\section*{Ionisation coefficients of a diamond p-i-n diode from two multiplication factors}

\subsection*{Question}

A reverse-biased diamond p-i-n diode at 300 K has an i layer of width $W=$ 2000 nm, across which the potential drop is $V=$ 700 V. A shallow electron beam strikes first the p face and then the n face, at the same bias. The multiplication factors read are $M_n=$ 1.9 for the p face and $M_p=$ 1.3 for the n face. Find the ionisation coefficients $\alpha$ of electrons and $\beta$ of holes from the smallest model that holds both injected species, and compare the result with the statement for an arbitrary field profile.

\paragraph{Premises.}
\begin{enumerate}
\item The i layer fills $0<x<W$, with the p layer at $x<0$ and the n layer at $x>W$. Ionisation takes place in the i layer alone.
\item The coefficients are the mean numbers of pairs created per unit path by one carrier, and depend on the local field alone.
\item The state is steady, without recombination or thermal generation in the i layer, and the carriers do not alter the field.
\item The beam creates pairs in the neutral layer under the struck face alone. Beam on the p face therefore injects electrons at $x=0$, and beam on the n face injects holes at $x=W$.
\item $M_n$ and $M_p$ are the beam-induced diode current divided by the injected minority current, after subtraction of the dark current and of the absorbed primary current.
\end{enumerate}

\subsection*{(a) The field \hfill [2 marks]}

The mean field is $F=V/W=$ 3.50 × 10⁶ V/cm. By Gauss's law, a uniform net density $N$ of ionised dopants changes the field across the layer by
\begin{equation}
\Delta F=\frac{qNW}{\varepsilon_r\varepsilon_0}.
\end{equation}
The static dielectric constant of diamond is $\varepsilon_r=$ 5.7 (300 K, compiled value, Ioffe Institute). With an assumed density $N=$ 10¹⁴ cm$^{-3}$, the change is 6350 V/cm, or 0.18 per cent of the mean field. Parts (b) to (g) set $N=0$, so that $\alpha$ and $\beta$ are constants in the layer.

\subsection*{(b) The two-component model \hfill [4 marks]}

Let $n(x)$ be the electron flux towards $+x$ and $p(x)$ the hole flux towards $-x$, both counted as positive. Each pair created in $\mathrm{d}x$ adds one electron to the flux leaving at the right and one hole to the flux leaving at the left. Hence
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}x}\begin{pmatrix} n\\ p\end{pmatrix}
=A\begin{pmatrix} n\\ p\end{pmatrix},\qquad
A=\begin{pmatrix}\alpha&\beta\\-\alpha&-\beta\end{pmatrix}.
\label{flux}
\end{equation}
The columns of $A$ add up to zero, so $J=n+p$ is the same at every $x$. The diode current is $qJ$ times the area.

With $k=\alpha-\beta$, multiplication gives
\begin{equation}
A^2=kA,\qquad\text{so}\qquad A^m=k^{m-1}A\quad(m\ge1).
\end{equation}
The exponential series then sums to a closed form. For $k\neq0$ the transfer matrix from $x=0$ to $x=W$ is
\begin{equation}
T=e^{AW}=1+gA
=\begin{pmatrix}1+g\alpha&g\beta\\-g\alpha&1-g\beta\end{pmatrix},
\qquad g=\frac{e^{kW}-1}{k}.
\label{transfer}
\end{equation}
Its determinant is $1+gk=e^{kW}$.

\subsection*{(c) The two multiplication factors \hfill [4 marks]}

\emph{Electron injection.} The boundary values are $n(0)=n_0$ and $p(W)=0$. The second row of $T$ gives
\begin{equation}
0=-g\alpha\,n_0+(1-g\beta)\,p(0).
\end{equation}
With $p(0)$ from this line,
\begin{equation}
M_n=\frac{n_0+p(0)}{n_0}=1+\frac{g\alpha}{1-g\beta}
=\frac{e^{kW}}{1-g\beta}.
\label{mn}
\end{equation}

\emph{Hole injection.} The boundary values are $n(0)=0$ and $p(W)=p_0$. The second row gives $p_0=(1-g\beta)\,p(0)$, and the total flux is $J=p(0)$. Thus
\begin{equation}
M_p=\frac{p(0)}{p_0}=\frac{1}{1-g\beta}.
\label{mp}
\end{equation}
Both steady solutions require $g\beta<1$, the condition for operation below breakdown.

\subsection*{(d) Inversion \hfill [4 marks]}

The quotient of Eqs.~(\ref{mn}) and (\ref{mp}) contains the difference of the coefficients alone:
\begin{equation}
\frac{M_n}{M_p}=e^{(\alpha-\beta)W}.
\label{quotient}
\end{equation}
The same two equations give the excess factors
\begin{equation}
M_n-1=g\alpha M_p,\qquad M_p-1=g\beta M_p,\qquad
M_n-M_p=gkM_p.
\end{equation}
Division of the first and of the second by the third removes $g$ and $M_p$:
\begin{equation}
\frac{M_n-1}{M_n-M_p}=\frac{\alpha}{\alpha-\beta},\qquad
\frac{M_p-1}{M_n-M_p}=\frac{\beta}{\alpha-\beta}.
\end{equation}
Multiplication by $\alpha-\beta=W^{-1}\ln(M_n/M_p)$ yields the result:
\begin{equation}
\boxed{\;
\alpha=\frac1W\,\frac{M_n-1}{M_n-M_p}\,\ln\frac{M_n}{M_p},\qquad
\beta=\frac1W\,\frac{M_p-1}{M_n-M_p}\,\ln\frac{M_n}{M_p}\;}
\label{result}
\end{equation}

For equal factors $M_n=M_p=M$ the limit is needed. Put $M_n=wM$ and $M_p=M$, and let $w\to1$. Since $\ln w/(w-1)\to1$,
\begin{equation}
\alpha=\beta=\frac1W\left(1-\frac1M\right).
\label{equal}
\end{equation}
This agrees with the flux equations at $\alpha=\beta$, where $g=W$ and $M=1/(1-\alpha W)$.

\subsection*{(e) Numbers and forward check \hfill [3 marks]}

The readings give $\ln(M_n/M_p)=$ 0.379. The dimensionless coefficients are
\begin{equation}
\alpha W=0.569,\qquad \beta W=0.190.
\end{equation}
Division by $W$ gives $\alpha=$ 2850 cm$^{-1}$ and $\beta=$ 949 cm$^{-1}$. These values belong to the given readings and to the uniform-field model.

For the forward check, the exponential of $AW$ with these coefficients is
\begin{equation}
T=\begin{pmatrix}1.69&0.231\\ -0.692&0.769\end{pmatrix}.
\end{equation}
Each column adds up to one, as conservation of $J$ demands. From this matrix,
\begin{equation}
M_p=\frac1{T_{22}}=1.30,\qquad
M_n=\frac{\det T}{T_{22}}=1.90,
\end{equation}
which are the two readings.

\subsection*{(f) Effect of a reading error \hfill [3 marks]}

Let $L=\ln(M_n/M_p)$. The logarithmic derivatives of Eq.~(\ref{result}) with respect to $M_p$, at fixed $M_n$ and $W$, are
\begin{equation}
\frac{\partial\ln\alpha}{\partial M_p}=\frac1{M_n-M_p}-\frac1{M_pL},
\qquad
\frac{\partial\ln\beta}{\partial M_p}=\frac1{M_p-1}+\frac1{M_n-M_p}-\frac1{M_pL}.
\end{equation}
With respect to $M_n$, at fixed $M_p$ and $W$, they are
\begin{equation}
\frac{\partial\ln\alpha}{\partial M_n}=\frac1{M_n-1}-\frac1{M_n-M_p}+\frac1{M_nL},
\qquad
\frac{\partial\ln\beta}{\partial M_n}=-\frac1{M_n-M_p}+\frac1{M_nL}.
\end{equation}
To first order, an error of 0.01 in one factor changes the coefficients by these percentages:

\begin{center}
\begin{tabular}{lcc}
\hline
Factor raised by 0.01 & change of $\alpha$ (per cent) & change of $\beta$ (per cent)\\
\hline
$M_n$ & 0.83 & −0.28\\
$M_p$ & −0.36 & 3.0\\
\hline
\end{tabular}
\end{center}

The largest entry is the change of $\beta$ with $M_p$. It contains the term $1/(M_p-1)$, which grows without bound as $M_p\to1$. A hole coefficient drawn from a hole factor close to one therefore needs an accurate injected current as the divisor.

\subsection*{(g) Breakdown width at the same field \hfill [2 marks]}

Keep $F$, and with it $\alpha$ and $\beta$, and let the width grow. Both factors diverge when $g\beta=1$. For positive and unequal coefficients this means $e^{kW_B}=\alpha/\beta$, or
\begin{equation}
W_B=\frac{\ln(\alpha/\beta)}{\alpha-\beta}
=W\,\frac{\ln[(M_n-1)/(M_p-1)]}{\ln(M_n/M_p)}.
\end{equation}
The readings give $W_B=$ 5790 nm, with a potential drop $FW_B=$ 2030 V. The given layer is narrower than $W_B$, so its steady solution below breakdown exists.

\subsection*{(h) Comparison with an arbitrary field profile \hfill [4 marks]}

Now let $\alpha(x)$ and $\beta(x)$ vary. The transfer matrix obeys $\mathrm{d}T/\mathrm{d}x=A(x)T$ with $T=1$ at $x=0$. Its columns still add up to one, and the boundary conditions of part (c) give, below breakdown,
\begin{equation}
M_p=\frac1{T_{22}},\qquad
M_n=\frac{T_{22}-T_{21}}{T_{22}}=\frac{\det T}{T_{22}}.
\label{general}
\end{equation}
Liouville's formula, $\det T=\exp\int_0^W\mathrm{tr}A\,\mathrm{d}x$, then leads to
\begin{equation}
\frac1W\ln\frac{M_n}{M_p}=\frac1W\int_0^W(\alpha-\beta)\,\mathrm{d}x .
\end{equation}
The \emph{difference} of the coefficients in Eq.~(\ref{result}) is thus the spatial mean of $\alpha-\beta$ for every profile.

The separate coefficients need more. Solving $n'=(\alpha-\beta)n+\beta J$ with $n(0)=0$ gives $T_{12}=1-T_{22}$ as an integral, and Eq.~(\ref{general}) turns it into
\begin{equation}
1-\frac1{M_p}=\int_0^W\beta(x)\,
\exp\!\left[\int_x^W(\alpha-\beta)\,\mathrm{d}x'\right]\mathrm{d}x,
\end{equation}
\begin{equation}
1-\frac1{M_n}=\int_0^W\alpha(x)\,
\exp\!\left[-\int_0^x(\alpha-\beta)\,\mathrm{d}x'\right]\mathrm{d}x .
\end{equation}
For constant coefficients the integrals are $g\beta$ and $\alpha(1-e^{-kW})/k$, in agreement with part (c).

If $\beta(x)=\kappa\,\alpha(x)$ with constant $\kappa$, then $A(x)=\alpha(x)B$ with a constant matrix $B$. The matrices at different $x$ commute, and $T=\exp\!\left(B\int_0^W\alpha\,\mathrm{d}x\right)$. This is the uniform result with $\alpha W$ replaced by $\int_0^W\alpha\,\mathrm{d}x$. Equation~(\ref{result}) then returns the spatial means of $\alpha$ and of $\beta$.

\subsection*{(i) Two slabs with a varying ratio \hfill [4 marks]}

Two slabs of equal width $W/2$ show that the constant ratio matters. In slab E electrons alone ionise, with coefficient $a$. In slab H holes alone ionise, with the same coefficient $a$. Let $s=aW/2$. Equation~(\ref{transfer}) gives
\begin{equation}
T_E=\begin{pmatrix}e^{s}&0\\1-e^{s}&1\end{pmatrix},\qquad
T_H=\begin{pmatrix}1&1-e^{-s}\\0&e^{-s}\end{pmatrix}.
\end{equation}
The mean of each coefficient, multiplied by $W$, is $s$ in either order of the slabs. The determinant of the product is one, so $M_n=M_p=M$, and Eq.~(\ref{equal}) applies to the readings.

\emph{E at the p side.} Here $T=T_HT_E$ and $T_{22}=e^{-s}$. The factor is $M=e^{s}$, and the extracted coefficients obey $\alpha W=\beta W=1-e^{-s}$.

\emph{H at the p side.} Here $T=T_ET_H$ and $T_{22}=2-e^{s}$. For $e^s<2$ the factor is $M=1/(2-e^{s})$, and the extracted coefficients obey $\alpha W=\beta W=e^{s}-1$.

For an assumed $s=$ 0.5 the values are:

\begin{center}
\begin{tabular}{lccc}
\hline
Order from the p side & $M$ & extracted $\alpha W$ & mean of $\alpha$ times $W$\\
\hline
E, H & 1.65 & 0.393 & 0.5\\
H, E & 2.85 & 0.649 & 0.5\\
\hline
\end{tabular}
\end{center}

Since $1-e^{-s}<s<e^{s}-1$ for $s>0$, the first order yields too small a mean and the second too large a one. In the second order, holes made in slab E travel into slab H and ionise there, and the new electrons return to slab E. This feedback is absent in the first order. The pair $(M_n,M_p)$ thus fixes both coefficients in a uniform field and both spatial means at a constant ratio $\beta/\alpha$. For an arbitrary profile it fixes the mean of their difference.

The extracted $\alpha W$ for each order of the slabs is compared with the spatial mean of $\alpha$ times $W$, as a function of $s$ below breakdown, for slabs of equal width and equal coefficient $a$. The two extracted values lie on opposite sides of the mean, and both move away from it as $s$ grows.

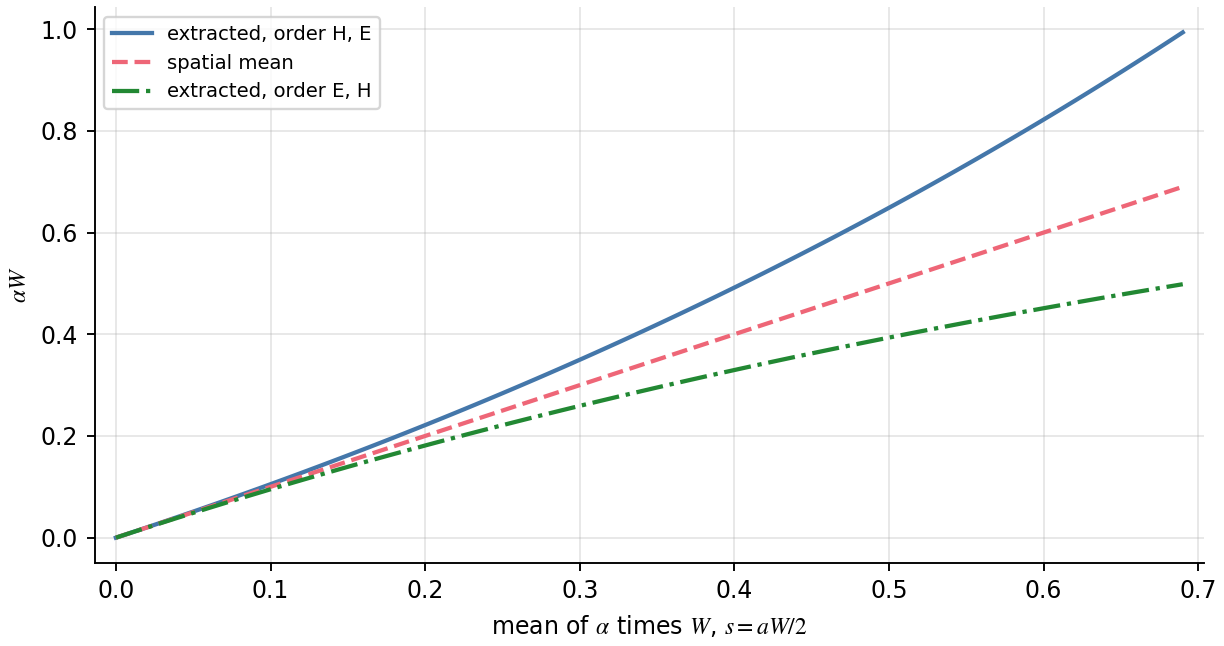

